Student: Suppose a molecular dynamics run with the reactive force field ReaxFF follows a silicon nanowire under its oxide for 10 ns at 900 K, and not one oxygen atom inserts into a Si–Si bond at the interface. With no event to count, how can that run say anything about the barrier to insertion?

Lecturer: A low barrier would make such a run improbable, and we can compute how improbable. Call a site an interface Si–Si bond together with an oxygen atom in the position from which it can insert. Call the passage to Si–O–Si an event, and call a run without events quiet. I use four premises.

First, N sites are present from the start, each stays ready to react until it does react, and every event during the observation time t is recorded.

Second, a site has no memory. If it has not reacted by time s, the probability that it reacts in the next short interval ds is r ds, up to terms that vanish faster than ds, and the rate r is constant.

Third, the sites react independently of one another, and they are equivalent, meaning that they share the same r.

Fourth, the temperature T is constant and the rate obeys the Arrhenius law

r = ν exp(−E/kT).   (1)

Here k is Boltzmann's constant, E is the barrier per event, and ν is a positive attempt frequency supplied from outside the run. Equation (1) fixes what the word barrier means. The atoms move under the force field, so r and E are properties of the simulated model.

Student: Your second premise speaks of one short interval at one site. I have a long run and many sites.

Lecturer: Then we build the long run from short intervals. Let S(s) be the probability that a given site has not reacted by time s. To survive until s + ds it must survive until s and then fail to react during ds, so

S(s + ds) = S(s)(1 − r ds).

Subtract S(s), divide by ds and let ds go to zero. This gives dS/ds = −rS, and with S(0) = 1 the solution is

S(t) = exp(−rt).   (2)

The mean waiting time of one site is the integral of S over all times, which is 1/r. A quiet run requires all N sites to survive. Independent probabilities multiply, so the probability of a quiet run is

P₀ = [exp(−rt)]^N = exp(−μ), with μ = Nrt.   (3)

Student: That is the zero term of a Poisson distribution, but my events cannot be Poisson events. A bond that has taken its oxygen is used up, so there can be no more than N of them.

Lecturer: Compute both cases. If sites are used up, each has reacted by time t with probability p = 1 − exp(−rt), and the number n of events has the binomial distribution

Pₙ = C(N, n) pⁿ (1 − p)^(N − n),

where C(N, n) counts the ways of choosing n sites out of N. At n = 0 this is (1 − p)^N = exp(−Nrt).

If instead each site is restored as soon as it reacts, the total rate stays at Nr. The count n is then entered from n − 1 and left towards n + 1 at that rate, so dPₙ/dt = Nr(Pₙ₋₁ − Pₙ), with P₋₁ = 0. The solution that starts from no events is

Pₙ = μⁿ exp(−μ)/n!,   (4)

as you can check by differentiating with dμ/dt = Nr. This is the Poisson distribution with mean μ, and at n = 0 it again gives exp(−Nrt). The two descriptions differ in what happens after the first event, so they assign the same probability to a quiet run.

Student: But P₀ is largest at r = 0. The rate that fits my run best is zero, and the barrier that goes with it is infinite.

Lecturer: So we ask instead which rates the run excludes. Choose a probability α between 0 and 1 before looking at the outcome, and call 1 − α the confidence level. After a quiet run, reject every rate for which P₀ ≤ α. Taking the logarithm of exp(−Nrt) ≤ α shows that the rejected rates are those with

Nrt ≥ c, where c = ln(1/α).   (5)

The rates that remain satisfy

r < r_U = c/(Nt).   (6)

For 95 percent confidence, α = 0.05 and c = 2.996, or 3.0 to two figures.

Student: Why should the limit lie at about three expected events? I saw fewer than one, so I would write Nrt < 1.

Lecturer: That is the same rule with c = 1, which by (5) means α = exp(−1) = 0.368. A model with μ = 1 produces a quiet run with that probability, so your limit has a confidence level of 63 percent. To push the probability of a quiet run down to 0.05, the mean count has to rise to 3.0.

Student: You have named 1 − α a confidence level, but you have not proved that it guarantees anything.

Lecturer: State the procedure in full. After a quiet run we assert r < r_U, and after a run with an event we assert nothing. Now fix the true rate at any value. If it lies below r_U, the assertion is true whenever it is made. If it lies at or above r_U, we make a false assertion whenever the run is quiet, and that happens with probability

exp(−Nrt) ≤ exp(−N r_U t) = exp(−c) = α.

So whatever the true rate is, the probability that the procedure produces a false assertion is at most α. No smaller constant keeps this guarantee. If we used c′ < c, a true rate of c′/(Nt) would produce a false assertion with probability exp(−c′), which exceeds α.

Student: Then, given my quiet run, the probability that the rate lies below r_U is 95 percent.

Lecturer: That does not follow. Take a collection of models that all have r = 2r_U. By (3), a fraction exp(−2c) = α² = 0.0025 of their runs is quiet, and every assertion made after those runs is false. The guarantee is met, because the false assertions are a fraction smaller than α of all runs. Yet among the quiet runs the fraction of true assertions is zero. The confidence level describes repeated runs at a fixed rate, and it assigns no probability to the rate itself.

Student: So far you have bounded a rate. I asked for a barrier.

Lecturer: Insert (1) into (6):

ν exp(−E/kT) < c/(Nt).

Divide by the positive number ν and take the logarithm, which is an increasing function and so preserves the inequality:

−E/kT < ln[c/(νNt)].

Multiply by −kT. This factor is negative, so the inequality reverses, and the minus sign inverts the argument of the logarithm:

E > E_L = kT ln(νNt/c).   (7)

Each step can be reversed, so (7) is true if and only if (6) is true, and it carries the same confidence. At 95 percent confidence, a quiet run therefore gives

E > kT ln(νNt/3.0).

The pure number νNt counts the attempts made by all sites together, and the bound is positive when that number exceeds c.

Student: Can I then report E_L as my estimate of the barrier?

Lecturer: No, and we can see why by writing P₀ as a function of E. The definition of E_L gives νNt = c exp(E_L/kT). Hence μ = νNt exp(−E/kT) = c exp[−(E − E_L)/kT], and

P₀ = exp(−c exp[−(E − E_L)/kT]).   (8)

A barrier lying kT below E_L gives a quiet run with probability 2.9 × 10⁻⁴. At E_L the probability is 0.05, at kT above E_L it is 0.33, and at 3kT above it is 0.86. The function rises monotonically and tends to 1 as E grows. Every barrier above E_L explains the quiet run better than E_L does, so the run sets no upper limit.

Student: The attempt frequency came from outside the run. If I am free to choose ν, I am free to choose the answer.

Lecturer: Equation (7) tells us how much of the answer you choose. Replacing ν by ν′ changes the bound by

E_L(ν′) − E_L(ν) = kT ln(ν′/ν),   (9)

so a factor of ten moves it by kT ln 10. The sign tells us which error is safe. If the true attempt frequency is larger than the one you used, the bound that belongs to it is higher than yours, and your inequality follows from it. It is therefore enough to insert a lower limit for ν.

Without any such limit you have no bound on E. For any fixed barrier, μ goes to zero with ν and P₀ goes to 1, so a small enough attempt frequency makes that barrier compatible with a quiet run. The rate bound (6) contains no ν and holds regardless.

Student: Your proof also treated t as fixed. Suppose I watch the trajectory and stop at a moment of my choosing, while it is still quiet. Have I not cheated?

Lecturer: Let τ be the time at which the first event would occur if the run went on. By (3), the probability that τ exceeds s is exp(−Nrs). You stop at some t < τ and assert r < c/(Nt). If that assertion is false, then t ≥ c/(Nr), and therefore τ > c/(Nr). This last condition does not involve your choice of t, and its probability is

exp[−Nr · c/(Nr)] = exp(−c) = α.

The guarantee thus survives any rule for stopping before the first event.

Discarding runs does break it. Suppose you perform M independent runs of length t and report a quiet one, ignoring those with events. At r = r_U each run has an event with probability 1 − α, so at least one run is quiet with probability 1 − (1 − α)^M. For ten runs the probability of a false assertion is then 0.40, against the 0.05 you claim. If you keep all M runs and all are quiet, their probabilities multiply to exp(−MNrt), and (7) holds with Mt in place of t.

Student: I also doubt the first premise. An interface bond may have no oxygen atom next to it for much of the run.

Lecturer: Then count the time during which it has one. Let N(s) be the number of ready sites at time s, taken as a given history that is independent of the waiting times for insertion. The probability of an event during ds is r N(s) ds, so the argument that led to (2) now gives dP₀/ds = −r N(s) P₀. Integrating from 0 to t,

P₀ = exp(−rX), with X = ∫₀ᵗ N(s) ds.   (10)

The exposure X takes the place of Nt in (6) and (7). If N bonds are ready for an average fraction f of the time, then X = fNt and the bound changes by kT ln f, which is negative for f < 1. If no oxygen reaches the interface at all, then X = 0 and P₀ = 1 for every barrier, and the run excludes nothing.

Student: That leaves equivalence. A site on an edge of the wire need not have the same barrier as a site on a facet, and one low barrier could hide among many high ones.

Lecturer: Keep the other premises, including a common ν, and give site i its own barrier Eᵢ. The survival probabilities still multiply, so

P₀ = exp[−νt Σᵢ exp(−Eᵢ/kT)],

where the sum runs over the N sites. Define an effective barrier by

exp(−E_eff/kT) = (1/N) Σᵢ exp(−Eᵢ/kT).   (11)

Then P₀ has its earlier form with E_eff in place of E, and a quiet run gives E_eff > E_L. Written out with (7) and (11), this says

Σᵢ exp(−Eᵢ/kT) < c/(νt).   (12)

Two consequences follow. For the first, let Ē be the arithmetic mean of the barriers and put xᵢ = (Eᵢ − Ē)/kT, so that the xᵢ average to zero. The exponential lies on or above its tangent, exp(−xᵢ) ≥ 1 − xᵢ, so the average of exp(−xᵢ) is at least 1. Multiplying by exp(−Ē/kT) gives exp(−E_eff/kT) ≥ exp(−Ē/kT), and hence Ē ≥ E_eff > E_L. The mean barrier obeys the original bound.

For the second, every term in (12) is positive, so each term is itself smaller than c/(νt). Taking logarithms as before,

Eᵢ > kT ln(νt/c) = E_L − kT ln N for every site i.   (13)

A single barrier can therefore hide below E_L, by less than kT ln N. It can approach that limit when the other barriers are so high that its term makes up nearly the whole sum. Both consequences follow from the one inequality (12), so they hold together at confidence 1 − α.

Student: Then put in the numbers for my nanowire.

Lecturer: The quiet run lasts t = 10 ns at T = 900 K, so kT = 0.0776 eV. As assumed parameters of the model, take N = 200 equivalent sites that are ready throughout, and an attempt frequency ν = 1.0 × 10¹³ s⁻¹. The exposure is Nt = 2000 ns. At 95 percent confidence, (6) gives

r < 1.50 × 10⁶ s⁻¹,

so the mean waiting time of one site exceeds 668 ns.

Student: That is longer than the whole run. How can the run exclude waiting times that it did not last long enough to see?

Lecturer: It watched N sites at once. By (3), the mean time to the first event anywhere on the wire is 1/(Nr). At r = r_U this equals t/c = 3.34 ns, which is shorter than the run.

For the barrier, the number of attempts is νNt = 2.00 × 10⁷, so ln(νNt/c) = 15.71 and

E_L = 0.07756 eV × 15.71 = 1.22 eV.

By (9), an attempt frequency ten times smaller would lower this by 0.179 eV, to 1.04 eV. If you give up equivalence, the mean barrier still exceeds 1.22 eV, while (13) places every individual barrier above 0.808 eV. To raise E_L to a chosen value of 1.5 eV, solve (7) for the time, t = [c/(νN)] exp(E_L/kT): the wire would have to stay quiet for 376 ns.

The plot below shows the probability P₀ of a quiet run against the barrier E, for t = 10 ns and T = 900 K. With N = 200 sites and the assumed ν, the curve crosses α = 0.05 at E_L = 1.22 eV and then rises towards 1, so the run rejects the lower barriers and none of the higher ones. A tenfold smaller ν shifts the curve without changing its shape and moves the crossing to 1.04 eV, while a single reactive site moves it to 0.808 eV, the limit in (13).

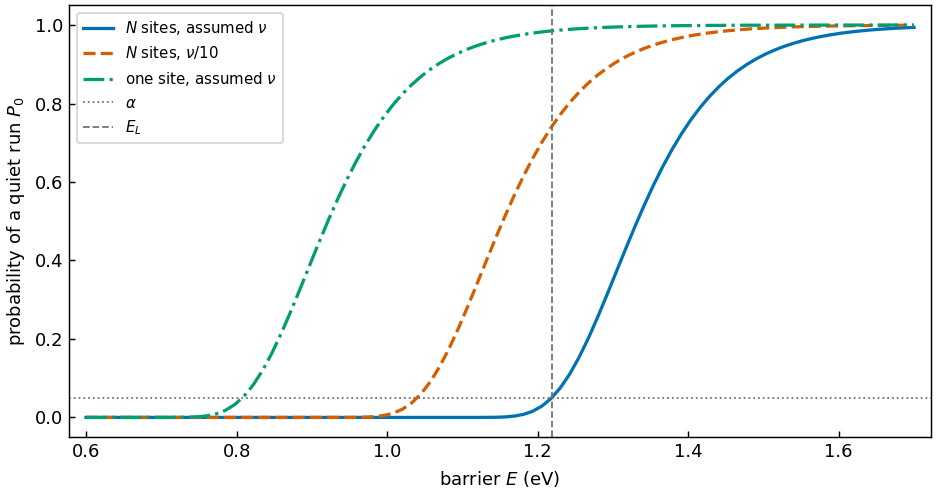

Under the four premises and with the assumed N and ν, the quiet run of 10 ns shows at 95 percent confidence that the model's barrier to oxygen insertion exceeds 1.22 eV.